# Relaxation volume from the image attraction to a surface

**Model.** A self-interstitial sits at depth $h$ below the free surface of a model tungsten contact. The metal is an isotropic, linear elastic half-space $z>0$ with a traction-free plane $z=0$. The defect is a centre of dilatation with relaxation volume $\Delta V$, the volume change it causes in a finite, traction-free body. Assumed elastic constants: shear modulus $\mu=$ 160 GPa, Poisson ratio $\nu=$ 0.3.

## Problem

The energies below were made for this exercise and rounded as data are. They share an unknown zero.

| $h_i$ (Å) | $E_i$ (meV) |
|---|---|
| 8 | 8.7 |
| 9 | 15.5 |
| 10 | 20.5 |
| 12 | 25.9 |
| 15 | 29.1 |
| 20 | 31.3 |

Each energy has an independent standard error $\sigma=$ 0.3 meV. The position of the surface plane, common to all depths, has a standard error $u_s=$ 0.2 Å. Find $|\Delta V|$ and its error.

## Image energy

**Source strength.** The defect couples to strain through $-P\,\nabla\cdot\mathbf u$. Under a uniform pressure $p$, $\nabla\cdot\mathbf u=-p/K$, so the coupling is $pP/K$. It must equal $p\,\Delta V$, hence $P=K\Delta V$, with
$$K=\frac{2\mu(1+\nu)}{3(1-2\nu)}.$$

In an infinite medium, with $\mathbf r$ measured from the defect, equilibrium gives $(\lambda+2\mu)\nabla\cdot\mathbf u=P\,\delta(\mathbf r)$, where $\lambda+2\mu=2\mu(1-\nu)/(1-2\nu)$. Therefore
$$\mathbf u^\infty=A\frac{\mathbf r}{r^3},\qquad A=\frac{P}{4\pi(\lambda+2\mu)}=\frac{(1+\nu)\,\Delta V}{12\pi(1-\nu)}.$$

**Image field.** Let $\varphi=1/R_2$, with $R_2$ the distance from the mirror point $(0,0,-h)$. Try
$$\mathbf u^{im}=a\nabla\varphi+b\left[z\nabla\partial_z\varphi-(3-4\nu)\,\partial_z\varphi\,\mathbf e_z\right].$$

Since $\varphi$ is harmonic in the solid,
$$\nabla\cdot\mathbf u^{im}=-2(1-2\nu)\,b\,\partial_z^2\varphi,\qquad \nabla^2\mathbf u^{im}=2b\,\nabla\partial_z^2\varphi,$$
so Navier's equation $(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0$ holds.

At $z=0$ the total stresses $\sigma_{xz}$ (likewise $\sigma_{yz}$) and $\sigma_{zz}$ vanish if
$$a-(1-2\nu)b+A=0,\qquad a-2(1-\nu)b-A=0.$$
Hence $b=-2A$ and $a=-(3-4\nu)A$. At the defect $\partial_z^2\varphi=2/(2h)^3$, which gives
$$\nabla\cdot\mathbf u^{im}=\frac{(1-2\nu)A}{h^3}.$$

**Energy.** In linear response the stored strain energy is half the work $P\,\nabla\cdot\mathbf u$, so the total is $-\tfrac12P\,\nabla\cdot\mathbf u$. The part from $\mathbf u^\infty$ does not depend on $h$. The image part is
$$E_{im}=-\frac{C}{h^3},\qquad C=\frac{\mu(1+\nu)^2\,\Delta V^2}{36\pi(1-\nu)}.$$

For $\mu>0$ and $-1<\nu<1/2$, $C>0$ for either sign of $\Delta V\neq0$: the surface attracts the defect. The data can fix $|\Delta V|$ but not its sign.

## Inversion

Set $x_i=h_i^{-3}$ and fit $E_i=E_0-Cx_i$ by least squares. With bars for means and $S=\sum_i(x_i-\bar x)^2$,
$$C=-\frac1S\sum_i(x_i-\bar x)E_i,\qquad E_0=\bar E+C\bar x.$$

Results:

- $C=$ 12.4 eV Å³
- $E_0=$ 32.9 meV

The sum of squared residuals divided by $\sigma^2$ is 1.9, below the 4 degrees of freedom.

Energy $E$ is plotted against the depth $h$, with the data as points and the fit $E_0-C/h^3$ as a curve, $C$ and $E_0$ being held at their fitted values. The curve follows all six points, falling steeply towards the surface and levelling off towards $E_0$ at large depth. At the deepest data point it still lies 1.6 meV below $E_0$.

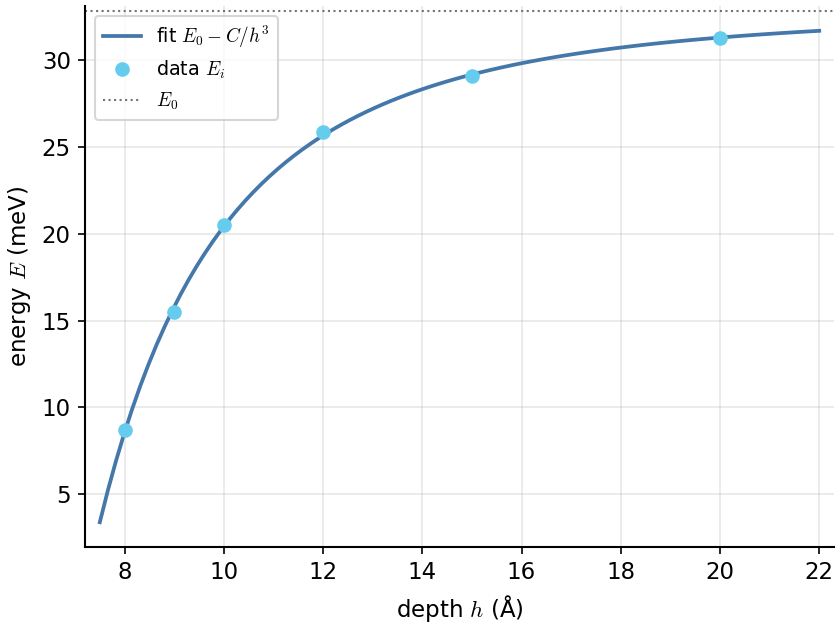

Solving for the relaxation volume,
$$|\Delta V|=\left[\frac{36\pi(1-\nu)\,C}{\mu(1+\nu)^2}\right]^{1/2}=$$
24.2 Å³.

## Errors

**Energies.** $C$ is linear in the $E_i$, so
$$\sigma_C^2=\frac{\sigma^2}{S^2}\sum_i(x_i-\bar x)^2=\frac{\sigma^2}{S}.$$
This gives $\sigma_C=$ 0.19 eV Å³. Because $|\Delta V|\propto C^{1/2}$, the relative error is halved: $\sigma_C/(2C)=$ 0.78 %.

Since $\sum_i(x_i-\bar x)=0$, the errors of $\bar E$ and $C$ are uncorrelated. Thus $\sigma_{E_0}^2=\sigma^2(1/6+\bar x^2/S)$, and the energy errors contribute 0.21 meV to the error of $E_0$.

**Surface plane.** Let the true depths be $h_i+s$. Data that follow the law, fitted with $h_i$, return to first order in $s$
$$C'=C(1-3sQ),\qquad Q=\frac1S\sum_i(x_i-\bar x)h_i^{-4}.$$
The relative shift of $|\Delta V|$ is $-\tfrac32sQ$. For $s=u_s$ its magnitude is 3.9 %, larger than the energy contribution.

**Shear modulus.** At fixed $C$ and $\nu$, a small relative error $\delta\mu/\mu$ shifts $|\Delta V|$ by the relative amount $-\tfrac12\delta\mu/\mu$. The elastic constants are held fixed below.

**Sum.** For independent energy and depth errors,
$$\frac{\sigma_{\Delta V}}{|\Delta V|}=\left[\left(\frac{\sigma_C}{2C}\right)^2+\left(\frac{3Qu_s}{2}\right)^2\right]^{1/2}.$$

**Answer for the model:** $|\Delta V|=$ (24.2 ± 1.0) Å³.